\paragraph{The statement under comment.}
A blocking monolayer on an oxide consists of identical, straight, parallel chains. Each chain has length $L$ and cross-section $A_0$ normal to its axis, and each head takes the surface area $A_s\ge A_0$. If the layer has no gaps, its tilt $\theta$ and thickness $d$ are
\begin{equation}
\cos\theta=\frac{A_0}{A_s},\qquad d=L\cos\theta=\frac{L A_0}{A_s}.
\end{equation}
The comments below take up phrases of this statement. Their numbers belong to a model layer of the octadecyltrichlorosilane type on hydroxylated SiO$_2$, with assumed dimensions.

\paragraph{On ``tilt''.}
The angle $\theta$ is measured from the surface normal, so upright chains have $\theta=0$. If the angle $\beta=90^\circ-\theta$ from the surface plane is used instead, the same condition reads $\sin\beta=A_0/A_s$.

\paragraph{On ``cross-section'' and ``surface area''.}
Both areas are shares of a plane. $A_0$ is the area per chain in a plane normal to the axes when the chains are packed without tilt. For round chains it includes the share of the spaces between touching circles. $A_s$ is the surface area divided by the number of heads on it, so $1/A_s$ is the head density. It is not the size of the head group itself.

\paragraph{On ``no gaps'': the smallest model.}
One chain per periodic cell is enough. Let the chain be a rigid prism with a rectangular cross-section of sides $w$ and $b$. The heads form a rectangular lattice with spacing $s\ge w$ along $x$ and $b$ along $y$, and all chains tilt towards $+x$. Then
\begin{equation}
A_0=wb,\qquad A_s=sb .
\end{equation}
Along $y$ the prisms touch at every tilt. Along $x$ the vector from one head to the next has length $s$ and a component $s\sin\theta$ along the chain axis. The distance between neighbouring axes is what remains:
\begin{equation}
\sqrt{s^2-s^2\sin^2\theta}=s\cos\theta .
\end{equation}
The prisms touch when this distance equals $w$. Hence
\begin{equation}
\cos\theta=\frac{w}{s}=\frac{wb}{sb}=\frac{A_0}{A_s}.
\end{equation}
The chains must be long enough to lie side by side over part of their length. Neighbours are displaced along the axis by $s\sin\theta=w\tan\theta$, so the premise is $L>w\tan\theta$.

The assumed dimensions are $w=0.5$ nm, $b=0.4$ nm, $s=0.55$ nm and $L=2.5$ nm. They give $A_0=0.200$ nm$^2$, $A_s=0.220$ nm$^2$ and $A_0/A_s=0.909$. The tilt is $24.6^\circ$ and the thickness is $2.27$ nm. The displacement $w\tan\theta$ is $0.229$ nm, which is less than $L$, as required.

\paragraph{On ``thickness'': where does the layer end?}
A tilted prism with square-cut ends has no horizontal top. Its upper end face slopes down in the direction of tilt, and beyond it a strip of the next prism's side wall is exposed. Measure $\xi$ horizontally from the upper edge of an end face, and measure height from the plane through the centres of the lower end faces. Over one spacing $s=w/\cos\theta$, for $\theta>0$, the top profile is
\begin{equation}
h(\xi)=
\begin{cases}
L\cos\theta+\tfrac12 w\sin\theta-\xi\tan\theta, & 0\le\xi\le w\cos\theta,\\[2pt]
L\cos\theta-\tfrac12 w\sin\theta+(\xi-w\cos\theta)\cot\theta, & w\cos\theta\le\xi\le w/\cos\theta .
\end{cases}
\end{equation}
Each piece is linear and has the mean $L\cos\theta$. The mean height is therefore
\begin{equation}
\frac1s\int_0^s h(\xi)\,d\xi=L\cos\theta=\frac{LA_0}{A_s}.
\end{equation}
The bottom profile is the same sawtooth moved down the axis by $L$, and its mean height is zero. Thus $d$ is the distance between the mean top and the mean bottom. The sawtooth height is $w\sin\theta$, here $0.208$ nm, and the full distance from lowest to highest edge is $L\cos\theta+w\sin\theta$. If the ends are cut parallel to the surface, with $L$ still measured along the axis, both profiles are flat and $d$ is unchanged.

\paragraph{On ``each chain'': from the model to any head lattice.}
The rectangle in the model is a convenience. Let $\mathbf a_1,\mathbf a_2$ span the surface cell of one head, let $\mathbf n$ be the surface normal and $\mathbf u$ the unit vector along the chains. Seen along the chains, the cell vectors become
\begin{equation}
\mathbf a_i'=\mathbf a_i-(\mathbf a_i\cdot\mathbf u)\,\mathbf u .
\end{equation}
Both lie in the plane normal to $\mathbf u$, so their cross product points along $\mathbf u$, and
\begin{equation}
|\mathbf a_1'\times\mathbf a_2'|=|\mathbf u\cdot(\mathbf a_1\times\mathbf a_2)|=A_s\,|\mathbf u\cdot\mathbf n|=A_s\cos\theta .
\end{equation}
This is the area available to one chain normal to its axis. Without gaps it equals $A_0$, which is the general statement. The direction of tilt within the surface and the shape of the cell have dropped out. The model is the case in which the projected cell is the rectangle $w\times b$, and it agrees with the general result for every $s\ge w$ that meets the length premise.

\paragraph{On ``$A_s\ge A_0$''.}
Chains that lie side by side without overlap need $A_s\cos\theta\ge A_0$. Since $\cos\theta\le1$, no tilt satisfies this when $A_s<A_0$: the heads would be closer together than the chains allow. At $A_s=A_0$ the chains stand upright. For $A_s>A_0$ an upright layer leaves the share $1-A_0/A_s$ of its volume empty, and in the rectangular model tilting towards $+x$ to the angle of the statement closes that space.

\paragraph{On ``If the layer has no gaps'': equal areas are not yet a packing.}
The area condition is necessary for a layer without gaps. It becomes sufficient when the chain cross-section also tiles the plane on the projected lattice. Round chains of diameter $D$ show the difference. Their closest packing normal to the axis is hexagonal, with $A_0=\tfrac{\sqrt3}{2}D^2$. Here ``no gaps'' means that this hexagonal packing is reached, since its small spaces are already counted in $A_0$.

Put the heads on a regular hexagonal lattice with spacing $a>D$, so that $A_s=\tfrac{\sqrt3}{2}a^2$, and tilt the chains towards a nearest neighbour. Projection shortens lengths in that direction by $\cos\theta$ and leaves the perpendicular direction alone. The two nearest neighbours along the tilt direction appear at distance $a\cos\theta$, and the other four at $a\sqrt{1-\tfrac14\sin^2\theta}$, which is at least as large. First contact therefore occurs at
\begin{equation}
\cos\theta_c=\frac Da=\sqrt{\frac{A_0}{A_s}} .
\end{equation}
This exceeds $A_0/A_s$, so these chains stop at a smaller tilt than the statement gives. For the area ratio of the model, contact comes at $17.5^\circ$ instead of $24.6^\circ$.

The area ratio $A_s/A_0$ is the only parameter of the two tilts plotted here, the gap-free tilt $\theta$ and the contact tilt $\theta_c$ of round chains on the regular lattice. Both rise steeply from the upright state, but $\theta_c$ stays below $\theta$ at every $A_s>A_0$. The vertical line marks the ratio of the model, $A_s/A_0=1.10$.

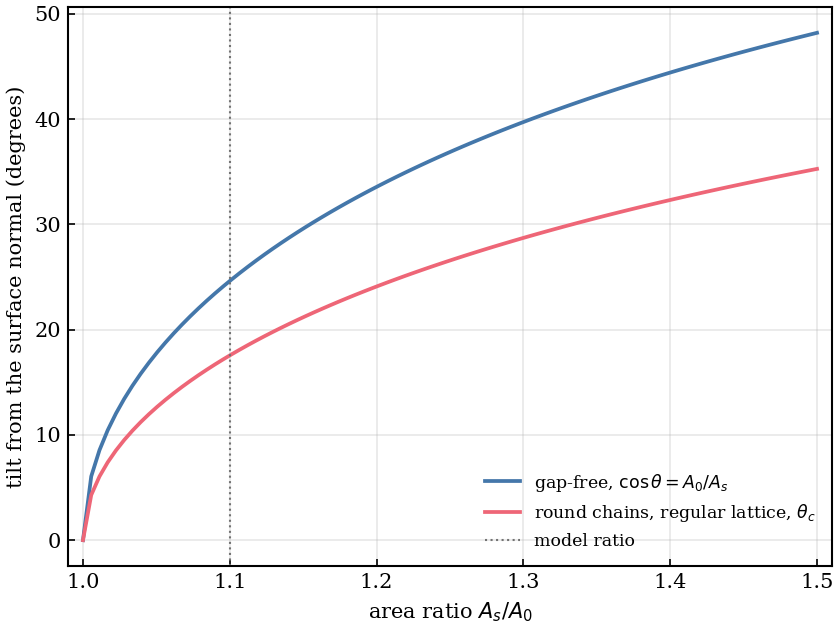

The full tilt is reached if the head lattice is stretched along the tilt direction alone:
\begin{equation}
\mathbf a_1=\left(\frac{D}{\cos\theta},\,0\right),\qquad
\mathbf a_2=\left(\frac{D}{2\cos\theta},\,\frac{\sqrt3\,D}{2}\right).
\end{equation}
Seen along the chains, this is the regular hexagonal lattice with spacing $D$. Its surface cell has the area $A_s=A_0/\cos\theta$, and the statement holds.

\paragraph{On ``$d=LA_0/A_s$'': what a mean thickness can prove.}
The chain volume per head is $LA_0$, with the spaces counted in $A_0$ included. Divided by $A_s$, it gives $LA_0/A_s$ for any arrangement, tilted or not. For known $L$ and $A_0$, a thickness defined as chain volume per surface area therefore fixes the head density. It does not fix the tilt. For chains that lie side by side without overlap it sets an upper limit on the tilt, since $A_s\cos\theta\ge A_0$ gives $\cos\theta\ge A_0/A_s$. Three arrangements with the same $L$, $A_0$ and $A_s$ make this plain. The height in the table is $L\cos\theta$, and the empty share is $1-A_0/(A_s\cos\theta)$.

\begin{center}
\begin{tabular}{lcccc}
Arrangement & Tilt & Height (nm) & Volume/area (nm) & Empty share\\
\hline
Gap-free, tilted & $24.6^\circ$ & $2.27$ & $2.27$ & 0\\
Round, regular lattice & $17.5^\circ$ & $2.38$ & $2.27$ & $0.0465$\\
Upright patches & $0^\circ$ & $2.5$ & $2.27$ & $0.0909$
\end{tabular}
\end{center}

In the last row the same number of chains has gathered into upright, close-packed patches. They cover the fraction $A_0/A_s$ of the oxide and leave the rest bare.

\paragraph{On ``blocking'': the consequence for selectivity.}
Let a deposited film have the volume $G$ per unit area on the growth surface and $N$ on the inhibited oxide, and define the selectivity as
\begin{equation}
S=\frac{G-N}{G+N}.
\end{equation}
Assume that the film grows on bare oxide as it does on the growth surface, and that covered oxide takes none. The gap-free layer then has $N=0$ and $S=1$. The upright patches have $N=(1-A_0/A_s)G$, and therefore
\begin{equation}
S=\frac{A_0/A_s}{2-A_0/A_s}.
\end{equation}
For the model this is $0.833$. Two inhibitor layers with equal chain volume per area thus differ in selectivity. The tilt or the bare fraction tells them apart.

\paragraph{On the angle: why a small surplus of area tilts the chains so far.}
Write $\delta=1-A_0/A_s$. From $\cos\theta=1-2\sin^2(\theta/2)$ it follows that
\begin{equation}
\theta=2\arcsin\sqrt{\delta/2},\qquad \frac{\theta}{\sqrt{2\delta}}\to1\quad(\delta\to0).
\end{equation}
The tilt starts as a square root, whereas the thickness $d=L(1-\delta)$ falls linearly. Away from the upright state, differentiation at fixed $A_0$ and $L$ gives
\begin{equation}
d\theta=\cot\theta\,\frac{dA_s}{A_s},\qquad \frac{d(d)}{d}=-\frac{dA_s}{A_s},
\end{equation}
where $\theta$ is in radians and $d(d)$ is the change in thickness. To first order, a relative increase of $0.01$ in $A_s$ raises the model's tilt by $1.25^\circ$ and lowers its thickness by $0.0227$ nm.